\section*{Catalytic chain length at constant acid}

During post-exposure bake, one acid can deprotect many sites in turn. Its mean number of turnovers is the catalytic chain length $N$. Two ceilings bound $N$: the time available and the supply of sites.

\subsection*{Model and solution}

Consider a model methacrylate ArF resist in which nonaflate acid cleaves a tertiary adamantyl ester. The premises are:
\begin{itemize}
\item acid and protected sites are uniformly distributed, with number densities $H$ and $M(t)$;
\item each cleavage returns the acid, and no acid is lost, so $H$ is constant;
\item the rate is first order in protected sites, with a constant coefficient $k$ at fixed bake temperature.
\end{itemize}
With $M(0)=M_0$,
\begin{equation}
\frac{dM}{dt}=-kHM,\qquad M=M_0e^{-kHt}.
\end{equation}
Each lost site counts as one turnover. Dividing the lost density by the acid density gives
\begin{equation}
N=\frac{M_0-M}{H}=\frac{M_0}{H}\left(1-e^{-kHt}\right).
\label{eq:N}
\end{equation}

\subsection*{Dimensional analysis}

The densities $M_0$ and $H$ have dimension length$^{-3}$, and $k$ has dimension length$^3$/time. Four parameters in two dimensions leave two independent groups:
\begin{equation}
x=kHt,\qquad r=\frac{M_0}{H}.
\end{equation}
The rate equation is linear in $M$, so $M/M_0$ depends on $x$ alone and $N$ is proportional to $r$. Equation~(\ref{eq:N}) becomes $N=r(1-e^{-x})$.

\subsection*{The two ceilings}

Define the kinetic ceiling $N_k=kM_0t=rx$ and the site ceiling $N_s=M_0/H=r$. Then
\begin{equation}
N=N_s\int_0^x e^{-u}\,du .
\end{equation}
For $x>0$ the integrand is below 1 inside the range, so the integral is less than $x$. It also equals $1-e^{-x}$, which is less than 1. Therefore
\begin{equation}
N<\min\left(kM_0t,\;\frac{M_0}{H}\right).
\end{equation}

\subsection*{Small and large regimes}

For small $x$, expanding the exponential gives
\begin{equation}
N=kM_0t\left(1-\frac{x}{2}+\frac{x^2}{6}-\cdots\right).
\label{eq:small}
\end{equation}
The leading correction, $-x/2$, comes from sites already consumed. For large $x$,
\begin{equation}
N=\frac{M_0}{H}\left(1-e^{-x}\right),
\end{equation}
so the correction to the site ceiling is exponentially small. In terms of each parameter, with the others fixed:
\begin{itemize}
\item \textbf{Time $t$ or coefficient $k$.} At small values $N\simeq kM_0t(1-kHt/2)$, which rises linearly at first. At large values $N$ levels off at $M_0/H$, with relative shortfall $e^{-kHt}$.
\item \textbf{Acid $H$.} At small values $N\simeq kM_0t-k^2M_0Ht^2/2$, which tends to a finite limit. At large values $N\simeq M_0/H$, again with relative shortfall $e^{-kHt}$: the acids share a fixed supply of sites.
\item \textbf{Sites $M_0$.} $N$ is proportional to $M_0$ at all values, so there is no crossover and no correction.
\end{itemize}

\subsection*{Where the crossovers lie}

The ceilings are equal at $x=1$, which gives
\begin{equation}
t^*=\frac{1}{kH},\qquad k^*=\frac{1}{Ht},\qquad H^*=\frac{1}{kt}.
\end{equation}
Below $x=1$, the ratio $N/N_k=(1-e^{-x})/x$ is the average of $e^{-u}$ from 0 to $x$, so it falls with $x$. Above $x=1$, the ratio $N/N_s=1-e^{-x}$ rises. The lower ceiling is thus missed by the largest fraction at the crossover, where $N$ reaches $1-1/e=$ 0.632 of it.

To locate the edges of the crossover, allow a fractional shortfall $\varepsilon$ from a ceiling. The kinetic edge $x_k$ and the site edge $x_s$ satisfy
\begin{equation}
1-\frac{1-e^{-x_k}}{x_k}=\varepsilon,\qquad x_s=\ln\frac{1}{\varepsilon}.
\end{equation}
Inverting the series in (\ref{eq:small}) gives $x_k=2\varepsilon+\frac{4}{3}\varepsilon^2+\cdots$ for small $\varepsilon$.

\subsection*{Numbers for the model resist}

Take a bake of 60 s, with assumed values $k=$ 0.5 nm$^3$/s and $M_0=$ 2 nm$^{-3}$. The kinetic ceiling is 60 turnovers, and the crossover acid density is $H^*=$ 0.0333 nm$^{-3}$. Three assumed acid densities give:

\begin{center}
\begin{tabular}{ccccc}
$H$ (nm$^{-3}$) & $x$ & $M_0/H$ & $N$ & fraction deprotected \\
\hline
0.005 & 0.150 & 400 & 55.7 & 0.139 \\
0.05 & 1.50 & 40 & 31.1 & 0.777 \\
0.15 & 4.50 & 13.3 & 13.2 & 0.989
\end{tabular}
\end{center}

The first row lies on the kinetic side of the crossover, the other two on the site side. Down the table, chain length falls while the deprotected fraction $NH/M_0=1-e^{-x}$ rises.

The crossover from the kinetic to the site ceiling appears when $N$ is plotted against acid density $H$, with the bake time fixed at 60 s, $k=$ 0.5 nm$^3$/s and $M_0=$ 2 nm$^{-3}$. At low $H$ the chain length stays close to $kM_0t$, and at high $H$ it follows $M_0/H$. Around $H^*$, where the ceilings cross, it bends from one to the other and lies clearly below both.

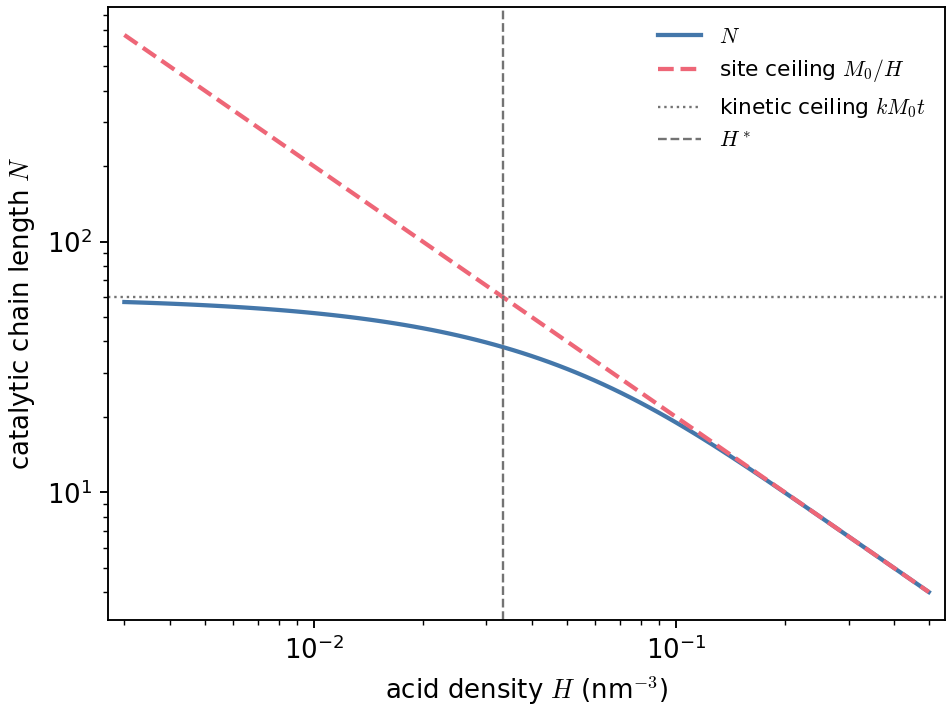

For the middle row, $t^*=$ 40 s. With $\varepsilon=$ 0.1, the kinetic edge is at $x_k=$ 0.215, or 8.58 s, and the site edge is at $x_s=$ 2.30, or 92.1 s. The chosen bake lies between these edges, so neither ceiling alone gives $N$ within that tolerance.

Doubling the bake time multiplies $N$ by
\begin{equation}
\frac{N(2t)}{N(t)}=\frac{1-e^{-2x}}{1-e^{-x}}=1+e^{-x},
\end{equation}
which is 1.22 for the middle row. Doubling the acid instead produces the same change in $x$ but halves $M_0/H$, so $N$ is multiplied by $(1+e^{-x})/2=$ 0.612. Both changes give the same deprotected fraction, 0.950, because that fraction depends on the product $Ht$ at fixed $k$.